# Rate coefficients from chemically significant eigenvalues

A dilute reacting gas in a bath of fixed temperature and pressure is described by the populations $x_\alpha$ of finitely many states, such as the energy levels of several isomers. They obey the master equation

$$\frac{dx}{dt}=Mx .$$

For $\alpha\ne\beta$, the constant $M_{\alpha\beta}\ge0$ is the rate from state $\beta$ to state $\alpha$. Each column of $M$ sums to zero, so the total population is conserved.

## Problem 1. The spectrum

Assume that all states are connected and that detailed balance holds, $M_{\alpha\beta}\pi_\beta=M_{\beta\alpha}\pi_\alpha$, with equilibrium populations $\pi_\alpha>0$. Show that the eigenvalues are real and that none is positive. Then add irreversible losses at rates $c_\alpha\ge0$, not all zero, into a product state P.

**Solution.** With $\Pi=\mathrm{diag}(\pi_\alpha)$, detailed balance makes $H=\Pi^{-1/2}M\Pi^{1/2}$ symmetric. It therefore has real eigenvalues and a complete set of eigenvectors $v_j$. The matrix $M$ has the same eigenvalues, with eigenvectors $u_j=\Pi^{1/2}v_j$.

Write $x_\alpha=\pi_\alpha\phi_\alpha$. Eliminating the diagonal of $M$ through the column sums and pairing the terms $\alpha\beta$ and $\beta\alpha$ gives

$$\sum_\alpha\phi_\alpha(Mx)_\alpha=-\frac12\sum_{\alpha\ne\beta}M_{\alpha\beta}\pi_\beta(\phi_\alpha-\phi_\beta)^2 .\tag{1}$$

> **Predict.** Which populations make the right side vanish?

Since the states are connected, $\phi$ must be constant, which means equilibrium. For an eigenvector the left side is $\lambda\sum_\alpha\pi_\alpha\phi_\alpha^2$. One eigenvalue is thus zero and the others are negative.

The losses add $-\sum_\alpha c_\alpha\pi_\alpha\phi_\alpha^2$ to the right side and make all these eigenvalues negative. Including P as a state restores conservation and supplies a zero eigenvalue, whose eigenvector lies entirely in P. In both cases we order the spectrum as $0=\lambda_0>\lambda_1\ge\lambda_2\ge\dots$

## Problem 2. From states to species

Divide the states among $S$ species, counting P if present, and let $y_i=\sum_{\alpha\in i}x_\alpha$. Assume the separation $|\lambda_{S-1}|\ll|\lambda_S|$. The first $S$ eigenvalues, zero included, are then called *chemically significant*, and the rest form the *relaxation spectrum*. Find a closed equation for $y$.

**Solution.** The general solution is $x(t)=\sum_j b_ju_je^{\lambda_jt}$, with amplitudes $b_j$ fixed by the initial state. For $t\gg1/|\lambda_S|$ the relaxation terms have decayed, and we drop them. Define

$$Z_{ij}=\sum_{\alpha\in i}(u_j)_\alpha ,\qquad \Lambda=\mathrm{diag}(\lambda_0,\dots,\lambda_{S-1}).$$

Column $j$ of the $S\times S$ matrix $Z$ is eigenvector $j$ of $M$, summed over each species. Then

$$y=Ze^{\Lambda t}b,\qquad \frac{dy}{dt}=Z\Lambda e^{\Lambda t}b .$$

> **Predict.** Will the rate coefficients depend on the initial state?

Assume that $Z$ is invertible, so that the species populations determine the slow amplitudes. Substituting $e^{\Lambda t}b=Z^{-1}y$ removes the initial state:

$$\boxed{\frac{dy}{dt}=Ky,\qquad K=Z\Lambda Z^{-1}}\tag{2}$$

Rescaling the eigenvectors multiplies $Z$ on the right by a diagonal matrix. That matrix commutes with $\Lambda$, so $K$ is unchanged.

Summing $Mu_j=\lambda_ju_j$ over all states gives $\lambda_j\sum_iZ_{ij}=0$. Hence every column of $Z$ with $\lambda_j\neq0$ sums to zero, and so does every column of $K$. With the definition $k_{l\to i}=K_{il}$ for $i\ne l$, Eq. (2) becomes the phenomenological rate law

$$\frac{dy_i}{dt}=\sum_{l\ne i}\left(k_{l\to i}\,y_l-k_{i\to l}\,y_i\right).$$

## Problem 3. Two wells

Two wells A and B interconvert without loss, and $S=2$. Their equilibrium ratio is $K_{\rm eq}=y_B/y_A$. Find $k_f=k_{A\to B}$ and $k_r=k_{B\to A}$ from $\lambda=\lambda_1$.

**Solution.**

> **Predict.** Do you need to compute any eigenvector?

Both columns of $Z$ are already known up to scale. The zero mode is the equilibrium $(1,K_{\rm eq})$, and the other column sums to zero. Thus

$$Z=\begin{pmatrix}1&1\\K_{\rm eq}&-1\end{pmatrix},\qquad Z^{-1}=\frac1{1+K_{\rm eq}}\begin{pmatrix}1&1\\K_{\rm eq}&-1\end{pmatrix},$$

and $\Lambda=\mathrm{diag}(0,\lambda)$ gives

$$K=\frac{\lambda}{1+K_{\rm eq}}\begin{pmatrix}K_{\rm eq}&-1\\-K_{\rm eq}&1\end{pmatrix}.$$

Since $\lambda<0$, the off-diagonal elements are

$$\boxed{k_f=\frac{|\lambda|K_{\rm eq}}{1+K_{\rm eq}},\qquad k_r=\frac{|\lambda|}{1+K_{\rm eq}}}\tag{3}$$

The eigenvalue fixes the sum $k_f+k_r=|\lambda|$, and equilibrium fixes the ratio $k_f/k_r=K_{\rm eq}$.

## Problem 4. A well between reactants and products

A thermal reactant state R feeds level $n$ of a well W at the pseudo-first-order rate $a_n$. That level returns to R at rate $d_n$ and exits to P at rate $c_n$. Assume strong collisions: at frequency $\omega$, a molecule in W is redistributed over the normalised Boltzmann distribution $f_n$. Locate the relaxation spectrum and find an equation for the slow eigenvalues.

**Solution.** Detailed balance requires $a_n=K_{\rm eq}f_nd_n$, where $K_{\rm eq}$ is the equilibrium ratio $y_W/y_R$ with the exit closed. With $a=\sum_na_n$ and $D_n=\omega+d_n+c_n$, the master equation reads

$$\frac{dx_n}{dt}=a_ny_R+\omega f_ny_W-D_nx_n,$$

$$\frac{dy_R}{dt}=-ay_R+\sum_nd_nx_n,\qquad \frac{dy_P}{dt}=\sum_nc_nx_n .$$

> **Predict.** How many nonzero eigenvalues can lie above $-\omega$?

Impose the two linear conditions $y_R=y_W=0$. The left side of Eq. (1), taken over R and W, becomes $-\sum_nD_n\pi_n\phi_n^2$, which is at most $-\omega\sum_n\pi_n\phi_n^2$. By the Courant–Fischer theorem, at most two nonzero eigenvalues lie above $-\omega$. Therefore $|\lambda_3|\ge\omega$, and $|\lambda_2|\ll\omega$ ensures separation with $S=3$.

For a mode with $\lambda>-\omega$, the level equation gives

$$x_n=\frac{a_ny_R+\omega f_ny_W}{D_n+\lambda}.$$

Insert this into the equations for $y_R$ and $y_P$, and into the summed level equation $dy_W/dt=ay_R-\sum_n(d_n+c_n)x_n$:

$$\begin{aligned}\lambda y_R&=-(\kappa_a+\kappa_s)\,y_R+\kappa_d\,y_W,\\ \lambda y_W&=\kappa_a\,y_R-(\kappa_d+\kappa_c)\,y_W,\\ \lambda y_P&=\kappa_s\,y_R+\kappa_c\,y_W.\end{aligned}\tag{4}$$

The four functions of $\lambda$ are

$$\kappa_a=\sum_n\frac{a_n(\omega+\lambda)}{D_n+\lambda},\qquad \kappa_s=\sum_n\frac{a_nc_n}{D_n+\lambda},$$

$$\kappa_d=\sum_n\frac{\omega f_nd_n}{D_n+\lambda},\qquad \kappa_c=\sum_n\frac{\omega f_nc_n}{D_n+\lambda}.$$

The first two lines of Eq. (4) have a nonzero solution when their determinant vanishes:

$$\lambda^2+(\kappa_a+\kappa_s+\kappa_d+\kappa_c)\lambda+\kappa_a\kappa_c+\kappa_s(\kappa_d+\kappa_c)=0 .\tag{5}$$

Conversely, summing $(D_n+\lambda)x_n$ and using the second line gives $(\omega+\lambda)\left(\sum_nx_n-y_W\right)=0$. Each root above $-\omega$ therefore yields a consistent eigenvector, and two such roots are $\lambda_1$ and $\lambda_2$.

## Problem 5. Well skipping

Construct $K$ for Problem 4 and find its form for $|\lambda_2|\ll\omega$.

**Solution.** Scale mode 1 to $y_W=1$ and mode 2 to $y_R=1$. Equation (4) gives their other components, $y_R=\rho$ and $y_W=\sigma$ respectively:

$$\rho=\left.\frac{\kappa_d}{\lambda+\kappa_a+\kappa_s}\right|_{\lambda_1},\qquad \sigma=\left.\frac{\kappa_a}{\lambda+\kappa_d+\kappa_c}\right|_{\lambda_2}.$$

The P components follow from the zero column sums. With species ordered R, W, P and $\Delta=1-\rho\sigma\neq0$,

$$Z=\begin{pmatrix}0&\rho&1\\0&1&\sigma\\1&-1-\rho&-1-\sigma\end{pmatrix},\qquad Z^{-1}=\frac1\Delta\begin{pmatrix}\Delta&\Delta&\Delta\\-\sigma&1&0\\1&-\rho&0\end{pmatrix}.$$

> **Predict.** The matrix $M$ has no element leading from R to P. Is $K_{PR}$ zero too?

Multiplying out Eq. (2) gives

$$\begin{aligned}k_{R\to W}&=\frac{\sigma(\lambda_2-\lambda_1)}{\Delta},& k_{R\to P}&=\frac{\sigma(1+\rho)\lambda_1-(1+\sigma)\lambda_2}{\Delta},\\ k_{W\to R}&=\frac{\rho(\lambda_1-\lambda_2)}{\Delta},& k_{W\to P}&=\frac{\rho(1+\sigma)\lambda_2-(1+\rho)\lambda_1}{\Delta}.\end{aligned}\tag{6}$$

Because $D_n\ge\omega$, each $\kappa(\lambda)$ differs from $\kappa(0)$ by a fraction of at most $|\lambda|/(\omega-|\lambda|)$. Let $G(\lambda)$ be the matrix on the right of Eq. (4). Each column of $Z$ is an eigenvector both of $K$ and of $G$ taken at its own eigenvalue, so expanding in $\lambda$ gives $K\simeq G(0)+G'(0)G(0)$. For three of the coefficients the second term is a relative correction of order $|\lambda_2|/\omega$ at most, so

$$k_{R\to W}\simeq\kappa_a(0),\qquad k_{W\to R}\simeq\kappa_d(0),\qquad k_{W\to P}\simeq\kappa_c(0).$$

To $K_{PR}$ it adds $\kappa_c'\kappa_a-\kappa_s'(\kappa_a+\kappa_s)$, evaluated at $\lambda=0$, where $|\kappa_c'|\le\kappa_c/\omega$ and $|\kappa_s'|\le\kappa_s/\omega$. Under the further condition $\kappa_a(0)\kappa_c(0)/\omega\ll\kappa_s(0)$, therefore,

$$k_{R\to P}\simeq\kappa_s(0)=\sum_na_n\frac{c_n}{\omega+d_n+c_n}.\tag{7}$$

The off-diagonal element $K_{PR}=k_{R\to P}$ is the **well-skipping coefficient**. Each term in Eq. (7) is a rate of entry into level $n$ times the probability of leaving for P before colliding or redissociating. The sum is positive if some level is open to both R and P. It decreases with $\omega$, and falls as $1/\omega$ for $\omega\gg d_n+c_n$.

## Problem 6. C₂H₅ + O₂ in N₂

Take a model process gas with a trace of C₂H₅ and a constant O₂ density of 10¹⁵ cm⁻³ in N₂. Assume a single well, with R = C₂H₅ + O₂, W = C₂H₅O₂ and P = C₂H₄ + HO₂. All the following parameters are assumed, so the results belong to the model.

- The well has $s$ = 21 identical oscillators with a molar quantum $\varepsilon$ = 10 kJ/mol, and levels $n=0,\dots,29$.
- The thresholds for return and exit are $m_d$ = 14 and $m_c$ = 13 quanta.
- The level rates have the Kassel form $d_n=\nu_dg_{n-m_d}/g_n$ and $c_n=\nu_cg_{n-m_c}/g_n$, with $\nu_d$ = 10¹⁵ s⁻¹ and $\nu_c$ = 10¹³ s⁻¹. Here $g_n=\binom{n+s-1}{s-1}$ for $n\ge0$, and $g_n=0$ otherwise.
- The capture coefficient is $k_\infty$ = 10⁻¹¹ cm³/s, so that $a=k_\infty[\mathrm{O_2}]$.
- At N₂ pressure $p$ the collision frequency is $\omega=zp/k_BT$, with $z$ = 10⁻¹⁰ cm³/s.

Find the rate coefficients at 300, 600 and 800 K for $p$ = 1000 Pa. At 800 K, find the effect of raising the pressure to 10⁵ Pa and, separately, of closing the exit.

**Solution.** The Boltzmann populations are $f_n\propto g_n\exp(-n\varepsilon/N_Ak_BT)$. Summing detailed balance over the levels gives $K_{\rm eq}=a/\sum_nf_nd_n$, which fixes each $a_n$. Solve Eq. (5) for its two slow roots, then evaluate $\rho$, $\sigma$ and Eq. (6). Dividing the coefficients out of R by $[\mathrm{O_2}]$ converts them to bimolecular form.

> **Predict.** Does heating raise or lower the skipping share $k_{R\to P}/(k_{R\to P}+k_{R\to W})$?

| Quantity | 300 K, 1000 Pa | 600 K, 1000 Pa | 800 K, 1000 Pa | 800 K, 10⁵ Pa |
|---|---|---|---|---|
| $\omega$ (s⁻¹) | 2.41 × 10⁷ | 1.21 × 10⁷ | 9.05 × 10⁶ | 9.05 × 10⁸ |
| $K_{\rm eq}$ | 2.38 × 10¹³ | 15.4 | 0.0139 | 0.0139 |
| $-\lambda_1$ (s⁻¹) | 2.31 × 10⁻¹⁰ | 39.7 | 423 | 424 |
| $-\lambda_2$ (s⁻¹) | 8920 | 2650 | 3.51 × 10⁴ | 3.42 × 10⁵ |
| $\rho$ | 4.15 × 10⁻¹⁴ | 0.0546 | 78.3 | 76.1 |
| $1+\sigma$ | 0.0140 | 0.159 | −0.0856 | −0.0554 |
| $k_{R\to W}/[\mathrm{O_2}]$ (cm³/s) | 8.80 × 10⁻¹² | 2.10 × 10⁻¹² | 4.37 × 10⁻¹³ | 4.43 × 10⁻¹² |
| $k_{R\to P}/[\mathrm{O_2}]$ (cm³/s) | 1.25 × 10⁻¹³ | 4.35 × 10⁻¹³ | 3.89 × 10⁻¹³ | 1.92 × 10⁻¹³ |
| $k_{W\to R}$ (s⁻¹) | 3.70 × 10⁻¹⁰ | 136 | 3.15 × 10⁴ | 3.19 × 10⁵ |
| $k_{W\to P}$ (s⁻¹) | 2.26 × 10⁻¹⁰ | 18.1 | 3120 | 1.81 × 10⁴ |
| Skipping share | 0.0140 | 0.172 | 0.471 | 0.0416 |

In every column $|\lambda_2|/\omega$ is below 1/100, so the separation holds and Eq. (2) applies for $t\gg1/\omega$. The ratio $\kappa_a(0)\kappa_c(0)/[\omega\kappa_s(0)]$ is also below 1/100, so Eq. (7) applies. All four coefficients agree with their limits $\kappa(0)$ to within one percent, as does $k_{R\to W}/k_{W\to R}$ with $K_{\rm eq}$.

The skipping share rises with temperature. Heating shifts the entry rates $a_n$ to higher levels, where $c_n$ is larger, and it lowers $\omega$ at fixed pressure. Both changes favour exit over collision.

> **Predict.** At 800 K, raising the pressure multiplies $k_{R\to P}$ by 0.49. Does the long-time decay constant $|\lambda_1|$ of the radical fall by the same factor?

At this temperature the total coefficient out of W exceeds that out of R more than twentyfold at both pressures. The small root of Eq. (5) is then approximately the constant term divided by $\kappa_d+\kappa_c$, with a minus sign:

$$|\lambda_1|\simeq k_{R\to P}+k_{R\to W}\,\frac{k_{W\to P}}{k_{W\to R}+k_{W\to P}} .$$

The first term is well skipping, and the second is stabilisation followed by thermal exit. Raising the pressure lowers the first from 389 to 192 s⁻¹ and raises the second from 39.4 to 238 s⁻¹. As a result $|\lambda_1|$ changes by less than a tenth. The eigenvalue gives the combined rate of the two routes, and the eigenvectors in $Z$ divide it between them.

Well skipping is compared with stabilisation followed by thermal exit as the pressure varies at 800 K and an O₂ density of 10¹⁵ cm⁻³, with each coefficient taken at its limit $\kappa(0)$. Skipping dominates at low pressure and stabilisation at high pressure, but the sum of the two routes hardly changes. It lies close to the values of $|\lambda_1|$ from Eq. (5), shown as points at 1000 and 10⁵ Pa.

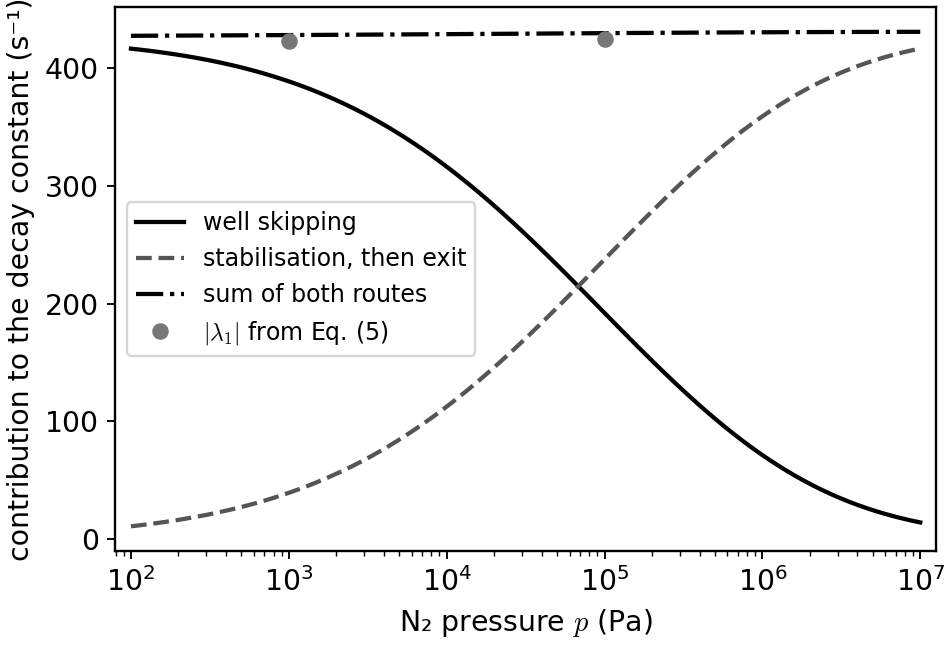

> **Predict.** Which earlier result applies when all $c_n$ are set to zero?

The species R and W now form a closed pair, so Eq. (3) applies with A = R and B = W. At 800 K and 1000 Pa, diagonalising $H$ gives $|\lambda|$ = 3.35 × 10⁴ s⁻¹. With $K_{\rm eq}$ = 0.0139, the model's association coefficient is $k_f/[\mathrm{O_2}]$ = 4.58 × 10⁻¹³ cm³/s, and its dissociation coefficient is $k_r$ = 3.30 × 10⁴ s⁻¹.